# Minimum As₂ flux for an idle GaAs wafer

## Problem

A GaAs wafer is held at $T$ = 980 K before buffer growth, with the Ga shutter closed and an incident As₂ flux $F$. Use this model:

- The vapour consists of Ga and As₂, with masses $m_1$ = 69.72 amu and $m_2$ = 149.84 amu. Both have unit accommodation.
- The surface is in local equilibrium with the crystal through GaAs(s) ⇌ Ga(g) + ½As₂(g), so its equilibrium pressures obey $K=(p_1/p^\circ)(p_2/p^\circ)^{1/2}$, with $p^\circ$ = 1 × 10⁵ Pa.
- The Ga activity $x=p_1/p_0$, where $p_0$ is the vapour pressure of pure liquid Ga, rises with the surface excess of Ga. Droplets form at $x=1$. Their dissolved As, curvature and nucleation barrier are neglected.

Take

$$p_0=p^\circ a\,e^{-E_0/k_BT},\qquad K=b\,e^{-E_K/k_BT},$$

with the assumed parameters $a$ = 2 × 10⁵, $E_0$ = 2.7 eV, $b$ = 3 × 10¹¹ and $E_K$ = 4.7 eV. All numerical results belong to this model.

(a) Derive the minimum flux $F_{\min}$ that prevents droplets.

(b) Evaluate it.

(c) Find the temperature $T_c$ at which it vanishes.

(d) Find the steady state for $F$ = 1 × 10¹⁵ cm⁻² s⁻¹.

## Solution

**(a)** An ideal gas at pressure $p$ strikes a surface with the Hertz–Knudsen flux

$$\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}}.$$

By detailed balance with unit accommodation, each species evaporates with this flux, evaluated at its equilibrium pressure. At $x=1$ the pressures are $p_0$ and $p_2^*=p^\circ(Kp^\circ/p_0)^2$, giving

$$F_{\mathrm{Ga,eq}}=\frac{p_0}{\sqrt{2\pi m_1k_BT}},\qquad F_{\mathrm{As_2,eq}}=\frac{p_2^*}{\sqrt{2\pi m_2k_BT}}.$$

At activity $x$, mass action makes the outgoing fluxes $xF_{\mathrm{Ga,eq}}$ and $F_{\mathrm{As_2,eq}}/x^2$. The crystal releases Ga and As in equal numbers, so the Ga excess per area grows at the net loss rate of As atoms minus that of Ga atoms:

$$G(x)=2\left(\frac{F_{\mathrm{As_2,eq}}}{x^2}-F\right)-xF_{\mathrm{Ga,eq}}.$$

$G$ decreases monotonically from $+\infty$ to $-\infty$ for $x>0$, so it has one zero. This zero is a stable, droplet-free state if it lies below $x=1$, that is, if $G(1)<0$. Hence

$$\boxed{F>F_{\min}=F_{\mathrm{As_2,eq}}-\tfrac12F_{\mathrm{Ga,eq}}}$$

For $F<F_{\min}$, liquid Ga accumulates at the rate $G(1)=2(F_{\min}-F)$.

**(b)** With $k_BT$ = 0.0844 eV and 1 Pa/(kg m s⁻¹) = 1 m⁻² s⁻¹:

| Quantity | Value |
|---|---|
| $K$ | 2.03 × 10⁻¹³ |
| $p_0$ | 2.61 × 10⁻⁴ Pa |
| $p_2^*$ | 6.05 × 10⁻⁴ Pa |
| $\sqrt{2\pi m_1k_BT}$ | 9.92 × 10⁻²³ kg m s⁻¹ |
| $\sqrt{2\pi m_2k_BT}$ | 1.45 × 10⁻²² kg m s⁻¹ |
| $F_{\mathrm{Ga,eq}}$ | 2.63 × 10¹⁴ cm⁻² s⁻¹ |
| $F_{\mathrm{As_2,eq}}$ | 4.16 × 10¹⁴ cm⁻² s⁻¹ |

The minimum flux is $F_{\min}$ = **2.85 × 10¹⁴ cm⁻² s⁻¹**, counted in As₂ molecules.

**(c)** Write $F_{\min}=\tfrac12F_{\mathrm{Ga,eq}}(r-1)$, where

$$r=\frac{2F_{\mathrm{As_2,eq}}}{F_{\mathrm{Ga,eq}}}=C\,e^{-(2E_K-3E_0)/k_BT},\qquad C=\frac{2b^2}{a^3}\sqrt{\frac{m_1}{m_2}}.$$

Setting $r=1$ gives

$$T_c=\frac{2E_K-3E_0}{k_B\ln C}.$$

With $2E_K-3E_0$ = 1.3 eV and $\ln C$ = 16.55, $T_c$ = **912 K**. Since $r$ increases with temperature, $T_c$ is the congruent limit: below it the wafer evaporates without droplets even at $F=0$. At 980 K, $r$ = 3.17 exceeds 1 and an arsenic supply is required.

The minimum As₂ flux $F_{\min}$ is plotted on a logarithmic scale against temperature, starting just above $T_c$ = 912 K, together with the two terms whose difference it is, for fixed $a$, $b$, $E_0$ and $E_K$. Toward $T_c$ the two terms meet and $F_{\min}$ drops toward zero, while at higher temperatures $F_{\mathrm{As_2,eq}}$ dominates. Droplets form for fluxes below the $F_{\min}$ curve, so the applied flux of 1 × 10¹⁵ cm⁻² s⁻¹ (horizontal line) prevents them only up to the temperature at which it crosses that curve.

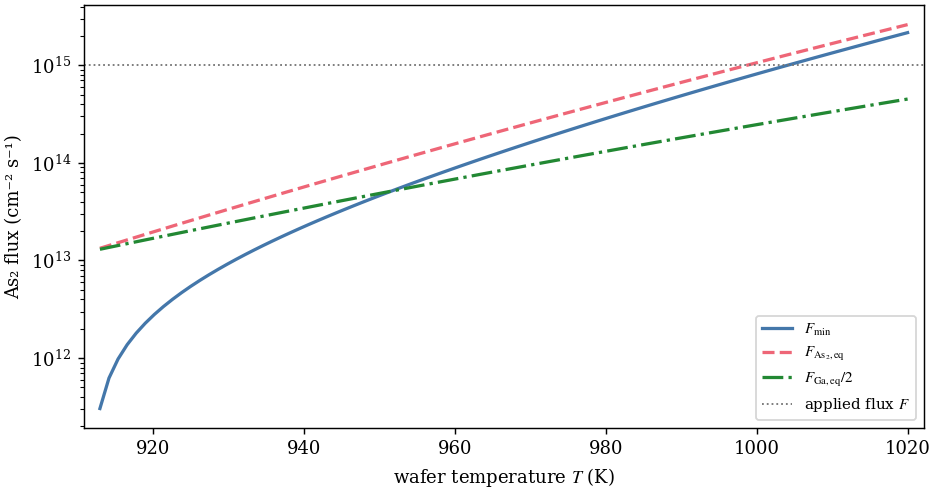

**(d)** The applied flux is 3.51 times $F_{\min}$, so no droplets form. Solving $G(x)=0$ numerically gives $x$ = **0.620**. The wafer still evaporates, losing $xF_{\mathrm{Ga,eq}}$ = 1.63 × 10¹⁴ GaAs formula units per cm² per second.